# Dissociation probability at an equilibrating hot wire

**Student:** Hydrogen at pressure $p_g$ and temperature $T_g$ strikes a wire at $T_w$. What is being asked, precisely?

**Lecturer:** The dissociation probability $f$: the number of incident H$_2$ molecules converted to atoms, net, divided by the number incident. With $J_\mathrm{in}$ the incident flux of molecules and $J_\mathrm{H}$, $J_{\mathrm{H}_2}$ the leaving fluxes, all per unit area and time,

$$f=\frac{J_\mathrm{H}}{2J_\mathrm{in}} .$$

The 2 enters because each converted molecule supplies two atoms. The premises are these.

1. The arriving particles are H$_2$ molecules from an ideal Maxwellian gas at $p_g$, $T_g$. No atoms return to the wire.
2. Every arriving molecule accommodates on the wire.
3. The state is steady: the wire stores no further hydrogen, and hydrogen leaves as H and H$_2$ alone.
4. The leaving fluxes are those of effusion from an equilibrium H/H$_2$ mixture at $T_w$.

**Student:** Premise 4 worries me. The gas around the wire is not in equilibrium with it, so what entitles us to an equilibrium mixture?

**Lecturer:** A condition on the surface. Let the adsorbed hydrogen be equilibrated within itself at $T_w$, so that it has one chemical potential, and let its emission rates depend on that state alone. Now imagine the same surface facing the H/H$_2$ mixture with which it would be in equilibrium. Detailed balance makes the emission of each species equal to its accommodated arrival. If both species accommodate with probability one in that mixture, the emission equals the full effusive flux. Replacing the mixture by the real gas leaves the surface state, once specified, and hence its emission unchanged.

**Student:** Then what do $p_\mathrm{H}$ and $p_{\mathrm{H}_2}$ mean?

**Lecturer:** They are the partial pressures of that imagined mixture. They label the emission and are not pressures in the vessel. They obey

$$\frac{p_\mathrm{H}^2}{p_{\mathrm{H}_2}}=K(T_w),$$

where $K$ has the dimension of pressure. The surface state is still unknown, so we need one more equation: conservation of atoms.

## From pressures to fluxes

**Student:** Can I balance the pressures directly, as $2p_g=2p_{\mathrm{H}_2}+p_\mathrm{H}$?

**Lecturer:** No, because atoms are conserved in the fluxes, and the flux at a given pressure depends on mass and temperature. For number density $n$ and particle mass $M$, integrate the normal velocity $v$ over particles moving towards the surface:

$$J=n\int_0^\infty v\,\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mv^2/2k_BT}\,dv
=n\sqrt{\frac{k_BT}{2\pi M}}=\frac{p}{\sqrt{2\pi Mk_BT}} .$$

The last step uses $p=nk_BT$. Let $m$ be the mass of an H atom and take $2m$ for the molecule. Then

$$J_\mathrm{in}=\frac{p_g}{\sqrt{4\pi mk_BT_g}},\qquad
J_{\mathrm{H}_2}=\frac{p_{\mathrm{H}_2}}{\sqrt{4\pi mk_BT_w}},\qquad
J_\mathrm{H}=\frac{p_\mathrm{H}}{\sqrt{2\pi mk_BT_w}} .$$

**Student:** Where does the temperature ratio go?

**Lecturer:** Into an equivalent pressure. Define

$$P^*=p_g\sqrt{\frac{T_w}{T_g}},\qquad\text{so that}\qquad
J_\mathrm{in}=\frac{P^*}{\sqrt{4\pi mk_BT_w}} .$$

Thus $P^*$ is the pressure at which H$_2$ at $T_w$ would deliver the actual incident flux. In steady state the atom balance is

$$2J_\mathrm{in}=2J_{\mathrm{H}_2}+J_\mathrm{H}.$$

Multiply it by $\sqrt{4\pi mk_BT_w}/2$. The atomic term acquires $\sqrt2/2=1/\sqrt2$, which gives

$$P^*=p_{\mathrm{H}_2}+\frac{p_\mathrm{H}}{\sqrt2}.$$

## Solving for the probability

**Student:** How do I get $f$ out of this without carrying two unknown pressures?

**Lecturer:** Express both through $f$. From its definition and the fluxes,

$$f=\frac{J_\mathrm{H}}{2J_\mathrm{in}}=\frac{\sqrt2\,p_\mathrm{H}}{2P^*}=\frac{p_\mathrm{H}}{\sqrt2\,P^*},$$

so $p_\mathrm{H}=\sqrt2\,P^*f$. The atom balance then gives $p_{\mathrm{H}_2}=P^*(1-f)$. Insert both into the equilibrium condition:

$$K=\frac{2P^{*2}f^2}{P^*(1-f)}=\frac{2P^*f^2}{1-f}.$$

With $r=P^*/K$ this is the quadratic

$$2rf^2+f-1=0,\qquad f=\frac{-1\pm\sqrt{1+8r}}{4r}.$$

**Student:** Why discard the minus sign?

**Lecturer:** It makes $f$ negative, whereas $f$ is a ratio of non-negative fluxes. The plus sign gives

$$\boxed{f=\frac{K}{4P^*}\left[\left(1+\frac{8P^*}{K}\right)^{1/2}-1\right]}$$

**Student:** Does that stay below one? The prefactor grows without bound as the pressure falls.

**Lecturer:** Multiply numerator and denominator by $\sqrt{1+8r}+1$:

$$f=\frac{2}{1+\sqrt{1+8r}} .$$

For $r>0$ the denominator exceeds 2, so $0<f<1$. It also increases with $r$, so at fixed temperatures $f$ falls as the gas pressure rises. As $r\to0$, $f\to1$. As $r\to\infty$, $f\sqrt r\to1/\sqrt2$, which means $f$ approaches $\sqrt{K/(2P^*)}$ in ratio.

**Student:** So does raising the pressure reduce the production of atoms?

**Lecturer:** It reduces the probability per molecule, while the atom flux rises. The quadratic gives $rf^2=(1-f)/2$, hence $rf=(1-f)/(2f)$, which increases as $f$ falls. Since $J_\mathrm{H}=2fJ_\mathrm{in}$ and $J_\mathrm{in}\propto r$ at fixed temperatures, $J_\mathrm{H}$ increases with pressure. For large $r$ it grows as $\sqrt{p_g}$.

## The equilibrium constant

**Student:** The formula is empty until I have $K$. Can we calculate it without a table?

**Lecturer:** Yes, for a model molecule with an assumed dissociation energy $D_0$ from its ground level, an assumed rotational temperature $\theta_r$ and an assumed vibrational temperature $\theta_v$. Treat it as a classical rigid rotor and a harmonic oscillator, with a nondegenerate electronic ground state. The atom has a twofold electronic spin degeneracy. Excited electronic states are omitted from the model.

For an ideal gas with single-particle partition function $q$ per volume, $\mu=-k_BT\ln(qk_BT/p)$. Equilibrium requires $2\mu_\mathrm{H}=\mu_{\mathrm{H}_2}$, so

$$K=k_BT_w\,\frac{q_\mathrm{H}^2}{q_{\mathrm{H}_2}} .$$

Put the energy zero at the molecular ground level, so each separated atom carries $D_0/2$. Leaving out the nuclear-spin factor, which is 4 for two atoms and 4 for the molecule and so cancels,

$$q_\mathrm{H}=2\left(\frac{2\pi mk_BT_w}{h^2}\right)^{3/2}e^{-D_0/2k_BT_w},$$

$$q_{\mathrm{H}_2}=\left(\frac{4\pi mk_BT_w}{h^2}\right)^{3/2}\frac{T_w}{2\theta_r}\,\frac{1}{1-e^{-\theta_v/T_w}} .$$

**Student:** Where does the 2 beside $\theta_r$ come from?

**Lecturer:** From exchange of identical nuclei. The classical rotor integral is

$$\int_0^\infty(2j+1)e^{-j(j+1)\theta_r/T_w}\,dj=\frac{T_w}{\theta_r},$$

and exchange symmetry admits half of the combinations of rotation and nuclear spin in the classical limit. The vibrational factor is the geometric sum $\sum_{n=0}^{\infty}e^{-n\theta_v/T_w}$. In the ratio, the mass factors reduce by $(2\pi m)^3/(4\pi m)^{3/2}=(\pi m)^{3/2}$, and the numerical factors give $2^2\times2=8$:

$$K=8k_BT_w\left(\frac{\pi mk_BT_w}{h^2}\right)^{3/2}\frac{\theta_r}{T_w}\left(1-e^{-\theta_v/T_w}\right)e^{-D_0/k_BT_w}.$$

## A tungsten wire in hydrogen

**Student:** Now put in a W wire at 1900 K, facing H$_2$ at 5 Pa and 500 K. Which property of tungsten do I need?

**Lecturer:** Under the four premises, the wire enters through $T_w$ alone. For the model molecule take $m=$ 1.008 amu and the assumed values $D_0=$ 4.5 eV, $\theta_r=$ 85 K and $\theta_v=$ 6000 K. Then

- $K=$ 0.0580 Pa;
- $P^*=$ 9.75 Pa;
- $r=P^*/K=$ 168.

The boxed formula gives

$$f=0.0531,$$

or 5.31 percent of the incident molecules.

The dissociation probability $f$ is plotted here against the wire temperature $T_w$ for the same model molecule, with the gas held at $T_g=$ 500 K and at pressures of 0.05 Pa, 5 Pa and 500 Pa. It climbs from near zero towards one as the wire gets hotter, and a higher gas pressure moves the climb to higher wire temperatures.

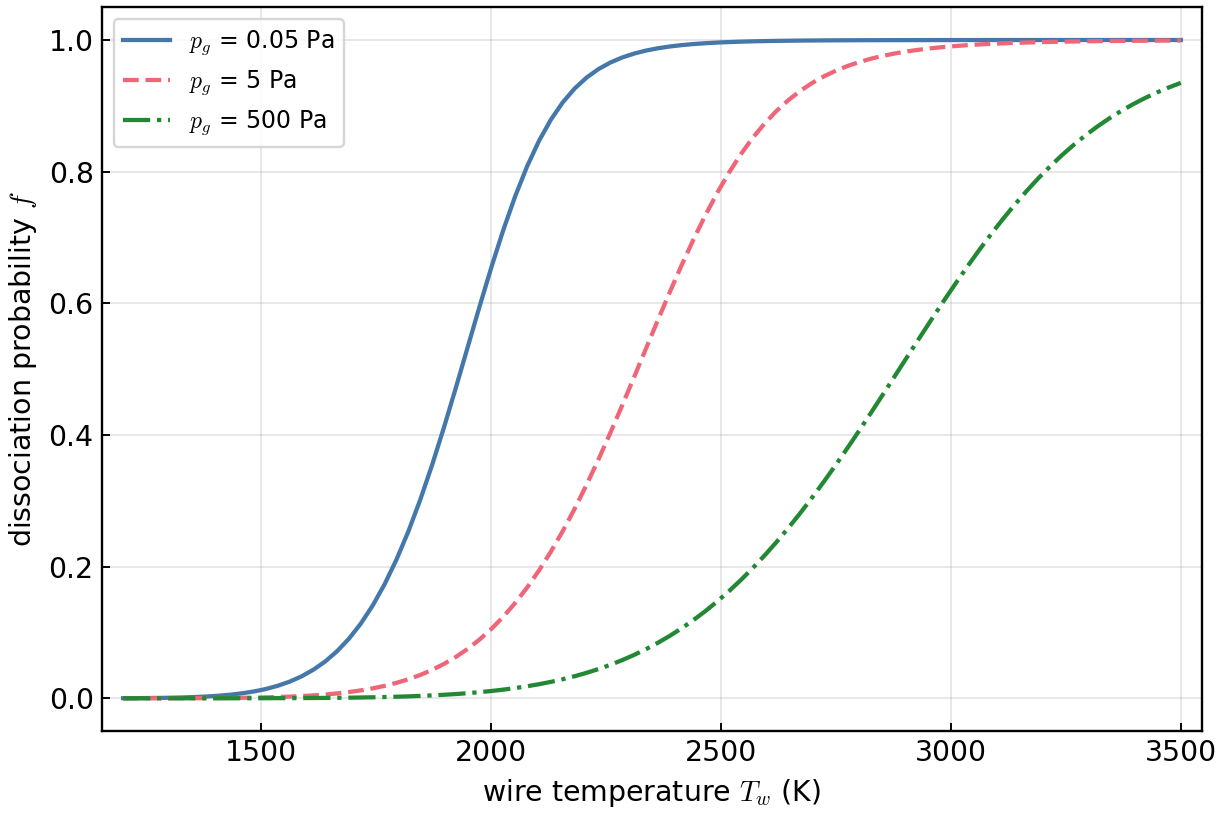

**Student:** Could I have used the square-root limit instead?

**Lecturer:** It gives $\sqrt{K/(2P^*)}=$ 0.0545. This is larger than $f$, as it must be: the quadratic gives $f=\sqrt{K/(2P^*)}\,\sqrt{1-f}$.

**Student:** And how do I check that no atoms were lost?

**Lecturer:** Use the fluxes. The incident molecular flux is 4.15 × 10²³ m$^{-2}$ s$^{-1}$. The leaving fluxes are 3.93 × 10²³ m$^{-2}$ s$^{-1}$ of molecules and 4.40 × 10²² m$^{-2}$ s$^{-1}$ of atoms. Twice the molecular outflow plus the atomic outflow equals twice the inflow. The labels of the emission are $p_\mathrm{H}=$ 0.731 Pa and $p_{\mathrm{H}_2}=$ 9.23 Pa, and $p_\mathrm{H}^2/p_{\mathrm{H}_2}$ returns $K$. The dissociation probability of 0.0531 is therefore the model's result for an equilibrating wire under the stated premises.